# Hydroxyl density after annealing when the loss barriers are uniformly spread

For first-order loss with activation energies spread uniformly from $E_1$ to $E_2$, the fraction of surface hydroxyls left after a time $t$ at temperature $T$ is

$$\theta \simeq \frac{E_2-RT\,(\ln \nu t+\gamma)}{E_2-E_1},$$

provided that the energy $RT(\ln\nu t+\gamma)$ lies between $E_1$ and $E_2$ and several $RT$ away from both. Here $\gamma$ is Euler's constant, 0.5772. The derivation gives the full integral first, then the line with bounds on its error, and then the consequences for precursor uptake.

## Premises and conventions

Energies are molar, $R$ is the gas constant and $T$ is the absolute temperature. The width of the band is $\Delta E=E_2-E_1>0$, with $E_1>0$.

1. **Pairs.** Each hydroxyl belongs to one fixed pair. A pair is lost in one step, $2\,\mathrm{OH}\rightarrow \mathrm{H_2O}+\mathrm{O}$, where the oxygen stays in the surface. The hydroxyl fraction therefore equals the fraction of pairs left.
2. **First-order loss.** A pair with barrier $E$ reacts with the rate constant $k=\nu e^{-E/RT}$. The prefactor $\nu$ is the same for all pairs, and neither $\nu$ nor $E$ depends on temperature or coverage.
3. **Uniform band.** Initially, the share of pairs with barriers between $E$ and $E+dE$ is $dE/\Delta E$ for $E_1\le E\le E_2$, and zero outside.
4. **No return.** Water leaves the surface and does not readsorb, and hydroxyls do not migrate between pairs.
5. **Isothermal anneal.** The film is at $T$ from time zero to time $t$. Each anneal starts from a fresh film with $N_0$ hydroxyls per unit area, so that $\theta=1$ at time zero.

## Step 1: survival at one barrier

Let $p(E,t)$ be the probability that a pair with barrier $E$ is still present. Premises 2 and 4 give $\partial p/\partial t=-kp$ with $p(E,0)=1$, hence

$$p(E,t)=e^{-u(E)},\qquad u(E)=\nu t\,e^{-E/RT}.$$

At fixed $t$ and $T$, $u$ falls as $E$ rises, so $p$ rises with $E$. Pairs with low barriers are gone and pairs with high barriers remain. The barrier at which a fraction $p$ survives follows by taking the logarithm twice:

$$E_p=RT\left[\ln \nu t-\ln(-\ln p)\right].$$

The transition from $p=1/10$ to $p=9/10$ thus occupies an energy interval

$$E_{9/10}-E_{1/10}=RT\,\ln\frac{\ln 10}{\ln(10/9)},$$

which is 3.08 times $RT$. The survivors are separated from the lost pairs by a front whose width is proportional to $RT$.

## Step 2: average over the band

By premise 3 the fraction left is

$$\theta(t,T)=\frac{1}{\Delta E}\int_{E_1}^{E_2}\exp\left(-\nu t\,e^{-E/RT}\right)dE .$$

Take $u$ as the new variable. From $\ln u=\ln\nu t-E/RT$ follows $dE=-RT\,du/u$. The limits become

$$u_1=\nu t\,e^{-E_1/RT},\qquad u_2=\nu t\,e^{-E_2/RT},\qquad u_1>u_2 .$$

The minus sign reverses the limits, so that

$$\theta=\frac{RT}{\Delta E}\int_{u_2}^{u_1}\frac{e^{-u}}{u}\,du
=\frac{RT}{\Delta E}\left[\Gamma(0,u_2)-\Gamma(0,u_1)\right],$$

where

$$\Gamma(0,u)=\int_u^\infty \frac{e^{-s}}{s}\,ds$$

is the upper incomplete gamma function of order zero. No approximation has been made so far.

## Step 3: separate the logarithm

Integration by parts gives

$$\Gamma(0,u)=-e^{-u}\ln u+\int_u^\infty e^{-s}\ln s\,ds .$$

Write the last integral as the integral from $0$ to $\infty$ minus that from $0$ to $u$. The first of these is the derivative of the gamma function at 1:

$$\int_0^\infty e^{-s}\ln s\,ds=\Gamma'(1)=-\gamma .$$

In the second, use $1-e^{-s}$ as the antiderivative of $e^{-s}$. The boundary term at $s=0$ vanishes because $(1-e^{-s})\ln s\to0$, and

$$\int_0^u e^{-s}\ln s\,ds=(1-e^{-u})\ln u-\mathrm{Ein}(u),\qquad
\mathrm{Ein}(u)=\int_0^u\frac{1-e^{-s}}{s}\,ds .$$

Collecting the terms, the two contributions with $e^{-u}\ln u$ cancel:

$$\Gamma(0,u)=-\ln u-\gamma+\mathrm{Ein}(u).$$

Two bounds are needed as well. For $s>0$ one has $0<1-e^{-s}<s$, so

$$0<\mathrm{Ein}(u)<u .$$

For $s>u$ one has $1/s<1/u$, so

$$0<\Gamma(0,u)<\frac{e^{-u}}{u}.$$

## Step 4: the line and its error

Apply the identity of Step 3 to $\Gamma(0,u_2)$ and leave $\Gamma(0,u_1)$ as it stands. Since $-\ln u_2=E_2/RT-\ln\nu t$,

$$\theta=\theta_{\rm lin}+\delta,$$

$$\theta_{\rm lin}=\frac{E_2-RT(\ln\nu t+\gamma)}{\Delta E},\qquad
\delta=\frac{RT}{\Delta E}\left[\mathrm{Ein}(u_2)-\Gamma(0,u_1)\right].$$

The bounds of Step 3 enclose the remainder:

$$-\frac{RT}{\Delta E}\,\frac{e^{-u_1}}{u_1}<\delta<\frac{RT}{\Delta E}\,u_2 .$$

Define the front energy

$$E^*=RT\,(\ln\nu t+\gamma).$$

Then $\theta_{\rm lin}=(E_2-E^*)/\Delta E$. This is the fraction that would remain if every pair below $E^*$ were lost and every pair above it kept. The constant $\gamma$ places this sharp step so that it leaves the same number of survivors as the smooth front, apart from $\delta$.

The condition on the front can now be made quantitative. In terms of $E^*$,

$$u_1=e^{-\gamma}e^{(E^*-E_1)/RT},\qquad u_2=e^{-\gamma}e^{-(E_2-E^*)/RT}.$$

If $E^*$ is at least $m\,RT$ from each edge, then $u_1\ge e^{m-\gamma}$ and $u_2\le e^{-m-\gamma}$. Because $e^{-u}/u$ decreases with $u$,

$$-\frac{RT}{\Delta E}\exp\left(\gamma-m-e^{m-\gamma}\right)<\delta<\frac{RT}{\Delta E}\,e^{-m-\gamma}.$$

For $m=3$ the factor multiplying $RT/\Delta E$ is 0.0280 in the upper bound and 1.12 × 10⁻⁶ in magnitude in the lower one.

At the edges themselves the straight line has corners that the integral rounds off. When $E^*=E_1$, $u_1=e^{-\gamma}$, and the near edge contributes $-(RT/\Delta E)\,\Gamma(0,e^{-\gamma})$ to $\delta$. When $E^*=E_2$, $u_2=e^{-\gamma}$, and the near edge contributes $+(RT/\Delta E)\,\mathrm{Ein}(e^{-\gamma})$. The identity of Step 3 at $\ln u=-\gamma$ gives $\mathrm{Ein}(e^{-\gamma})=\Gamma(0,e^{-\gamma})$, so both corners are rounded by the same multiple of their $RT/\Delta E$, namely 0.492.

## Step 5: slopes in temperature and time

At fixed $t$ the factor $\ln\nu t+\gamma$ is constant, and $\theta_{\rm lin}$ is a straight line in $T$ with slope

$$\frac{d\theta_{\rm lin}}{dT}=-\frac{R(\ln\nu t+\gamma)}{\Delta E}.$$

The slope of the full $\theta$ follows from Step 2. With $d\Gamma(0,u)/du=-e^{-u}/u$ and $\partial u_i/\partial T=u_iE_i/(RT^2)$,

$$\frac{\partial\theta}{\partial T}=\frac{\theta}{T}-\frac{E_2e^{-u_2}-E_1e^{-u_1}}{T\,\Delta E}.$$

For $u_2\to0$ and $u_1\to\infty$ the remainder $\delta$ vanishes, and the right-hand side becomes $(\theta_{\rm lin}-E_2/\Delta E)/T$, which is the slope of the line.

For the time dependence, $\partial u_i/\partial\ln t=u_i$ gives

$$\frac{\partial\theta}{\partial\ln t}=-\frac{RT}{\Delta E}\left(e^{-u_2}-e^{-u_1}\right).$$

In the same limit this tends to $-RT/\Delta E$: the loss is logarithmic in time, and a tenfold longer anneal lowers $\theta$ by $RT\ln10/\Delta E$. Since $\nu$ and $t$ enter only through their product, a tenfold larger prefactor has the same effect.

## Step 6: successive anneals of one film

Premise 5 requires a fresh film for each temperature. Suppose instead that one film passes through anneals of equal duration $t$ at lower temperatures $T_j$ before the last one at $T$. The exponents of Step 1 add, and $u(E)$ is replaced by $u(E)[1+\varepsilon(E)]$ with

$$\varepsilon(E)=\sum_j\exp\left[-\frac{E}{R}\left(\frac1{T_j}-\frac1T\right)\right].$$

Each term decreases with $E$ because $T_j<T$, so $\varepsilon(E)\le\varepsilon(E_1)$ throughout the band. The film therefore keeps no more hydroxyls than a fresh film annealed at $T$ for $t$, and no fewer than a fresh film annealed for $t[1+\varepsilon(E_1)]$. Step 5 shows that $|\partial\theta/\partial\ln t|<RT/\Delta E$. The history thus lowers $\theta$ by less than

$$\frac{RT}{\Delta E}\ln\left[1+\varepsilon(E_1)\right].$$

## Step 7: site-limited and sterically limited uptake

Let a precursor be dosed onto the annealed surface, with no further thermal loss of hydroxyls during the dose. Assume that each adsorbed molecule consumes $b$ hydroxyls, that all hydroxyls can be consumed, and that $b$ does not depend on temperature. The site-limited uptake per unit area is then $N_0\theta/b$, and it inherits the linear fall with $T$.

Now add a steric ceiling of $M_s$ molecules per unit area, also independent of temperature. The uptake is the smaller of the two limits:

$$M=\min\left(M_s,\ \frac{N_0\theta}{b}\right).$$

The limits meet where $\theta=bM_s/N_0$. Setting $\theta_{\rm lin}$ equal to this value gives the crossover temperature

$$T_s=\frac{E_2-(bM_s/N_0)\,\Delta E}{R(\ln\nu t+\gamma)},$$

valid when $E^*$ at $T_s$ meets the condition of Step 4. Below $T_s$ the uptake is constant at $M_s$, and above it the uptake follows the falling hydroxyl density.

## Numerical illustration: a model titania film annealed at 100 to 350 °C

Fresh films are annealed for 600 s each. The model parameters are assumed: a prefactor $\nu$ of 10¹³ s⁻¹, band edges $E_1$ of 100 kJ/mol and $E_2$ of 220 kJ/mol, and an initial density $N_0$ of 6 hydroxyls per nm². The results belong to this model and are not measured properties of titania.

With these inputs $\ln\nu t+\gamma$ is 36.91. The table compares the integral of Step 2 with the line of Step 4; the last column is $N_0\theta$ from the integral.

| Anneal (°C) | $T$ (K) | $E^*$ (kJ/mol) | $\theta$, integral | $\theta_{\rm lin}$ | OH per nm² |
|---|---|---|---|---|---|
| 100 | 373.15 | 114.5 | 0.8791 | 0.8791 | 5.27 |
| 150 | 423.15 | 129.9 | 0.7512 | 0.7512 | 4.51 |
| 200 | 473.15 | 145.2 | 0.6234 | 0.6234 | 3.74 |
| 250 | 523.15 | 160.5 | 0.4955 | 0.4955 | 2.97 |
| 300 | 573.15 | 175.9 | 0.3677 | 0.3677 | 2.21 |
| 350 | 623.15 | 191.2 | 0.2399 | 0.2398 | 1.44 |

The distance of the front from the lower edge, $(E^*-E_1)/RT=\ln\nu t+\gamma-E_1/RT$, increases with $T$ and is smallest at 100 °C, where it is 4.68. The distance from the upper edge, $(E_2-E^*)/RT=E_2/RT-\ln\nu t-\gamma$, decreases with $T$ and is smallest at 350 °C, where it is 5.55. The front therefore stays more than $4RT$ inside the band over the whole range. The upper bound on $\delta$ grows with $T$ and reaches 9.39 × 10⁻⁵ at 350 °C.

Where does the straight line cease to describe the hydroxyl fraction? The integral of Step 2 and $\theta_{\rm lin}$ are plotted against $T$ beyond the range of the table, for fresh films annealed for 600 s with $\nu$ = 10¹³ s⁻¹, $E_1$ = 100 kJ/mol and $E_2$ = 220 kJ/mol. They part near 326 K and 717 K, where $E^*$ reaches the band edges: the integral bends smoothly towards 1 and 0, while the line runs on past these values.

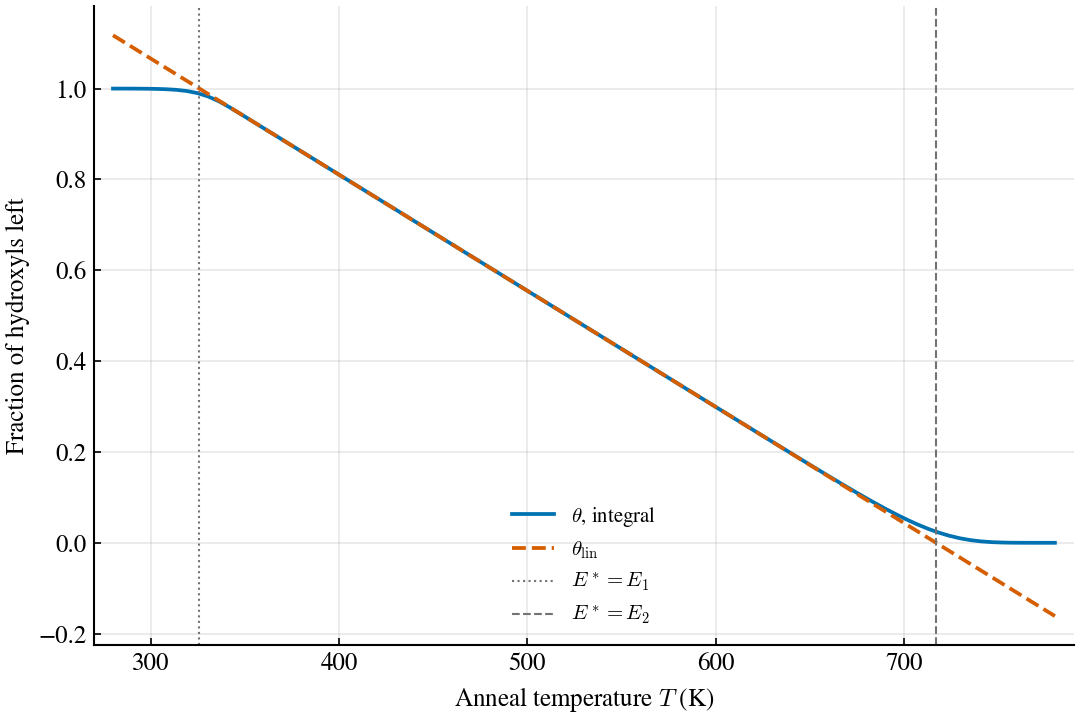

The line falls by 0.256 in $\theta$ per 100 K, which is 1.53 hydroxyls per nm² per 100 K. At 200 °C, a tenfold longer anneal lowers $\theta$ by 0.0755. If one film were taken through all six anneals in ascending order, its value of $\theta$ after the last would lie below the tabulated one by less than 0.00834, by the bound of Step 6.